Appendix. Onset of hole injection in a merged p-i-n Schottky cell

A.1 Geometry, conventions and premises

An n-type drift layer lies at y > 0. Its surface y = 0 carries one anode metal, which forms Schottky contacts in windows of width s and ohmic contacts to the p-type stripes, of width w = p − s, that lie between them. The pattern has pitch p along x and is uniform in the third direction. The origin is at the centre of a window, so that this window occupies |x| < s/2 and the centre of the next stripe is at x = p/2. Forward current flows towards +y, and J is the current divided by the whole area of the cell, windows and stripes together. The elementary charge is q, the temperature is T, and V_T = k_B T/q.

The local voltage is defined as u(x, y) = (E_Fn − E_FM)/q, where E_Fn is the electron quasi-Fermi level and E_FM the Fermi level of the anode metal. It is positive under forward bias. The premises are as follows.

(P1) The state is steady and isothermal. The drift layer is neutral and nondegenerate, with fully ionised donors of uniform density N_D and a constant, isotropic electron mobility μ. Its resistivity is ρ = 1/(qμN_D).

(P2) The stripes are shallow. Their depth and the widths of all depletion layers are set to zero, so that both kinds of junction lie in the plane y = 0.

(P3) The hole quasi-Fermi level of each stripe equals E_FM, and both quasi-Fermi levels are flat across the p-n junction. The forward bias of that junction at position x is therefore u(x, 0).

(P4) Up to the onset, the current through the stripes and the contribution of holes to the conductivity are set to zero. The onset is the state in which the junction bias first reaches a turn-on voltage V_pn at some point.

(P5) The Schottky barrier is a lumped element. It has one voltage V_s across the whole window, fixed by the mean current density Jp/s in the window.

(P6) The drift layer is thick. The field is calculated for a half-space, and the terminal voltage is taken as the mean of u over the plane y = d, where d is the thickness of the layer.

A.2 The boundary-value problem

By (P1) the electron current density is j = μN_D ∇E_Fn = ∇u/ρ. Conservation of charge, ∇·j = 0, then gives

∂²u/∂x² + ∂²u/∂y² = 0.   (A1)

The lines x = 0 and x = p/2 are mirror lines of the pattern, so no current crosses them and it suffices to treat the half-cell 0 < x < p/2, y > 0. Its boundary conditions are

u = V_s on y = 0, 0 < x < s/2,   (A2a)

∂u/∂y = 0 on y = 0, s/2 < x < p/2,   (A2b)

∂u/∂x = 0 on x = 0 and on x = p/2,   (A2c)

∂u/∂y → ρJ as y → ∞.   (A2d)

These express (P5), (P4), the symmetry and the definition of J, in that order. The power dissipated near the window edge is required to be finite.

The solution is unique. The difference of two solutions vanishes on the window and has zero normal derivative on the stripe and on the mirror lines. It carries no net current, so at large depth it is a constant plus exponentially decaying Fourier terms. Green's identity then makes the integral of its squared gradient over the half-cell zero. The difference is thus a constant, and its value on the window shows that this constant is zero.

A.3 Solution by conformal mapping

Put z = x + iy and define

θ = πs/(2p), κ = sin θ,

with 0 < θ < π/2. The function

ζ = sin(πz/p)/κ   (A3)

maps the half-cell conformally onto the first quadrant of the ζ plane. Its action on the boundary follows from

sin(πz/p) = sin(πx/p) cosh(πy/p) + i cos(πx/p) sinh(πy/p).

The line x = 0 goes to the positive imaginary axis. The window goes to the real interval 0 < ζ < 1, the stripe to 1 < ζ < 1/κ, and the line x = p/2 to ζ > 1/κ.

A second map, defined by

ζ = sin ω, ω = a + ib,   (A4)

takes this quadrant onto the half-strip 0 < a < π/2, b > 0. Since sin ω = sin a cosh b + i cos a sinh b, the imaginary axis becomes the side a = 0, the interval 0 < ζ < 1 becomes the base b = 0, and the whole ray ζ > 1 becomes the side a = π/2.

The window now fills the base of the half-strip, and all the boundaries that carry no current form its two sides. A conformal map preserves Laplace's equation, constant boundary values and zero normal derivatives. Conditions (A1) and (A2a) to (A2c) are therefore met by

u = V_s + C b(x, y),   (A5)

with a constant C.

To find C, integrate the current across the half-cell at any depth y > 0. The Cauchy-Riemann relation ∂b/∂y = ∂a/∂x gives j_y = (C/ρ) ∂a/∂x. As x runs from 0 to p/2, a runs from 0 to π/2, so the current per unit length of stripe is πC/(2ρ). This must equal Jp/2, whence

C = ρJp/π.   (A6)

On the window b = 0 and sin a = sin(πx/p)/κ. Differentiation gives the current density there:

j_y(x, 0) = J cos(πx/p)/√[κ² − sin²(πx/p)].   (A7)

The gradient of u grows as the inverse square root of the distance from the window edge. Its square is integrable over the area around the edge, so the dissipation is finite, as required.

It remains to verify (A2d). Solving (A4) for exp(−iω) and taking the modulus gives

b = ln|ζ| + ln|1 + √(1 − 1/ζ²)| = ln|2ζ| − Re[1/(4ζ²)] + O(1/|ζ|⁴).

With t = exp(2πiz/p), equation (A3) reads ζ = i exp(−iπz/p)(1 − t)/(2κ). Hence ln|2ζ| = πy/p − ln κ − Re t + O(|t|²) and 1/(4ζ²) = −κ²t + O(|t|²). Collecting terms and using 1 − κ² = cos²θ,

u = V_s + ρJy + C ln(1/κ) − C cos²θ exp(−2πy/p) cos(2πx/p) + O(exp(−4πy/p)).   (A8)

The slope tends to ρJ, so (A5) with (A6) is the solution.

A.4 Bias along the stripe and the onset condition

On the stripe a = π/2, and (A4) reduces to ζ = cosh b. By (P3) the junction bias is

V_j(x) = V_s + (ρJp/π) arcosh[sin(πx/p)/κ], s/2 ≤ x ≤ p − s/2.   (A9)

It equals V_s at the edges of the stripe. Because arcosh is an increasing function, the bias is greatest where sin(πx/p) = 1, at the centre x = p/2, and the junction turns on there first. At that point b takes the value

Λ = arcosh(1/sin θ) = ln[(1 + cos θ)/sin θ] = ln cot(θ/2),   (A10)

where arcosh ξ = ln[ξ + √(ξ² − 1)] and the half-angle formula have been used. The bias at the centre is thus

V_j(p/2) = V_s + rJ, r = ρpΛ/π,   (A11)

in which r is a resistance multiplied by an area. Setting V_j(p/2) = V_pn gives the cell-averaged current density at the onset of hole injection:

J_on = π(V_pn − V_s)/[ρp ln cot(πs/(4p))].   (A12)

This result holds under (P1) to (P6) for 0 < s < p, with V_s taken at the current J_on.

From (A10), dΛ/dθ = −1/sin θ < 0. At fixed ρ, p and V_pn − V_s, a wider window therefore raises J_on. At fixed ρ, s/p and V_pn − V_s, J_on is inversely proportional to the pitch. For narrow windows, s/p → 0, the cotangent approaches 4p/(πs), so Λ grows as ln[4p/(πs)]. For narrow stripes, w/p → 0, one has Λ = ln cot[π/4 − πw/(4p)] → πw/(2p), and J_on approaches 2(V_pn − V_s)/(ρw), in which the pitch no longer appears explicitly.

A.5 The two junction voltages

By (P3) and Boltzmann statistics, the product of the carrier densities on the n side of the junction is n_i² exp(V_j/V_T). Here n_i² = N_c N_v exp[−E_g/(k_B T)], with E_g the band gap and N_c, N_v the effective densities of states. At low injection the electron density is N_D, so the hole density is

n_h(x) = (n_i²/N_D) exp[V_j(x)/V_T].   (A13)

We define turn-on by n_h = ηN_D, where η is a chosen fraction small compared with 1. Then

V_pn = E_g/q + V_T ln[ηN_D²/(N_c N_v)].   (A14)

For the lumped barrier of (P5) we take the thermionic-emission law with a bias-independent barrier height qφ_B and Richardson constant A*, namely Jp/s = A*T² exp(−φ_B/V_T)[exp(V_s/V_T) − 1]. Solved for the voltage, it reads

V_s = V_T ln(1 + J/J₁), J₁ = (s/p) A*T² exp(−φ_B/V_T).   (A15)

The onset condition becomes

V_pn = V_T ln(1 + J_on/J₁) + rJ_on.

Its right side rises monotonically from zero without bound, so there is one root for each positive V_pn. The substitution G = r(J_on + J₁)/V_T turns the condition into

G exp G = (rJ₁/V_T) exp[(V_pn + rJ₁)/V_T].

The principal branch W₀ of the Lambert function inverts G exp G for positive G, and therefore

J_on = (V_T/r) W₀{(rJ₁/V_T) exp[(V_pn + rJ₁)/V_T]} − J₁.   (A16)

This is (A12) with V_s eliminated.

A.6 Terminal voltage and width of the injecting zone

The Fourier terms of (A8) that depend on x average to zero over a period. By (P6) the terminal voltage is then

V = V_s + ρJ[d + (p/π) ln(1/κ)].   (A17)

The first term in the bracket is the contribution of uniform flow through the layer, and the second that of the constriction at the windows. At the onset V_s = V_pn − rJ_on, and (A10) gives Λ − ln(1/κ) = ln(1 + cos θ). Hence

V_on = V_pn + ρJ_on[d − (p/π) ln(1 + cos θ)].   (A18)

By (A13), the hole density falls to 1/e of its central value where the bias is V_T below V_pn. Let this happen at x = p/2 ± δ. Equation (A9) gives

cos(πδ/p) = κ cosh(Λ − V_T/C),   (A19)

with C evaluated at J_on. The two points lie on the stripe provided that V_pn − V_s > V_T.

A.7 Numerical illustration

Consider a model of a 3300 V 4H-SiC cell at T = 450 K, with p = 20 μm and s = 5 μm. The band gap is the compiled value 3.26 eV (Deguchi 2016). No temperature is stated for it, and it is assumed to apply at T.

The voltage class is represented by an assumed drift layer with d = 30 μm and N_D = 3 × 10¹⁵ cm⁻³. The other assumed parameters, all at T, are μ = 350 cm²/(V s), N_c = 3 × 10¹⁹ cm⁻³, N_v = 6 × 10¹⁹ cm⁻³, φ_B = 1.2 V, A* = 150 A/(cm² K²) and η = 0.1. The results below are those of this model.

The geometry gives κ = 0.383 and Λ = 1.615. The resistivity is ρ = 5.94 Ω cm, so that r = 0.00611 Ω cm². With V_T = 38.8 mV, equation (A14) gives V_pn = 2.43 V and (A15) gives J₁ = 2.76 × 10⁻⁷ A/cm². Equation (A16) then yields

J_on = 266 A/cm².

At this current the mean density in the windows is 1070 A/cm² and the barrier takes V_s = 0.802 V. The remaining 1.63 V of the junction bias is the ohmic drop between the window and the centre of the stripe, and inserting it in (A12) returns the same J_on.

The plot below shows J_on from (A16) against the window width s, with the pitch held at p = 20 μm and the other parameters unchanged, together with the two limiting forms of (A12) from Section A.4, each evaluated with the V_s of the full solution. The onset current rises with s throughout, and most steeply as the stripe becomes narrow, where it approaches 2(V_pn − V_s)/(ρw) from below. The model cell, marked at s = 5 μm, lies in the narrow-window regime, where replacing Λ by ln[4p/(πs)] underestimates J_on by only 0.8%.

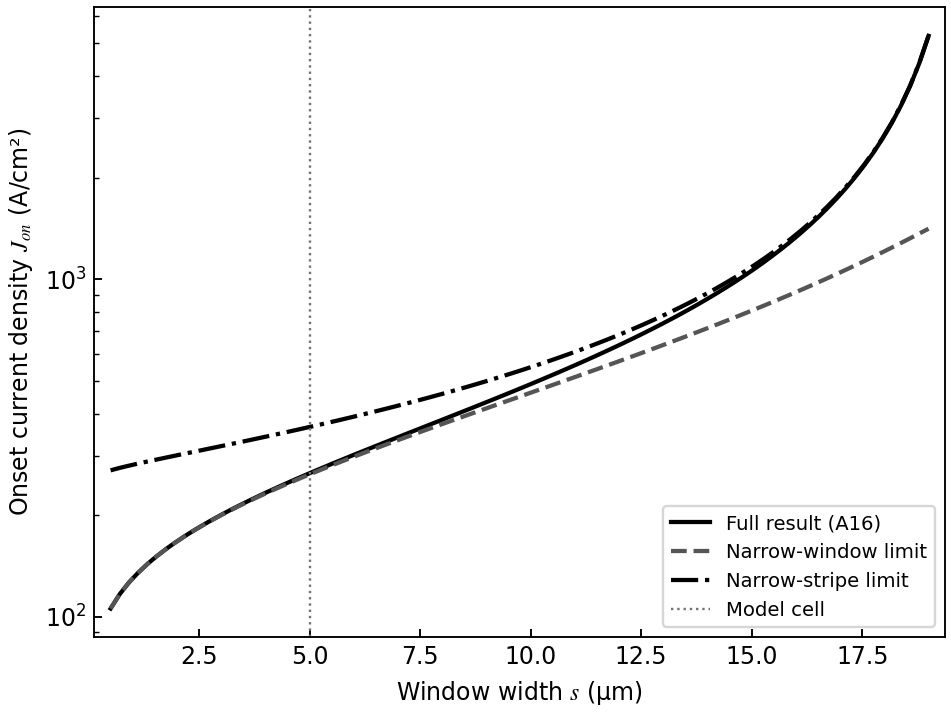

By (A19), the hole density exceeds 1/e of its peak over a central band of width 2δ = 3.37 μm, within a stripe 15 μm wide. By (A18), the terminal voltage at the onset is V_on = 6.52 V, which is 2.68 times the turn-on voltage of the junction. The leading x-dependent term of (A8), which measures the departure of the plane y = d from an equipotential at that voltage, has an amplitude of 0.069 mV.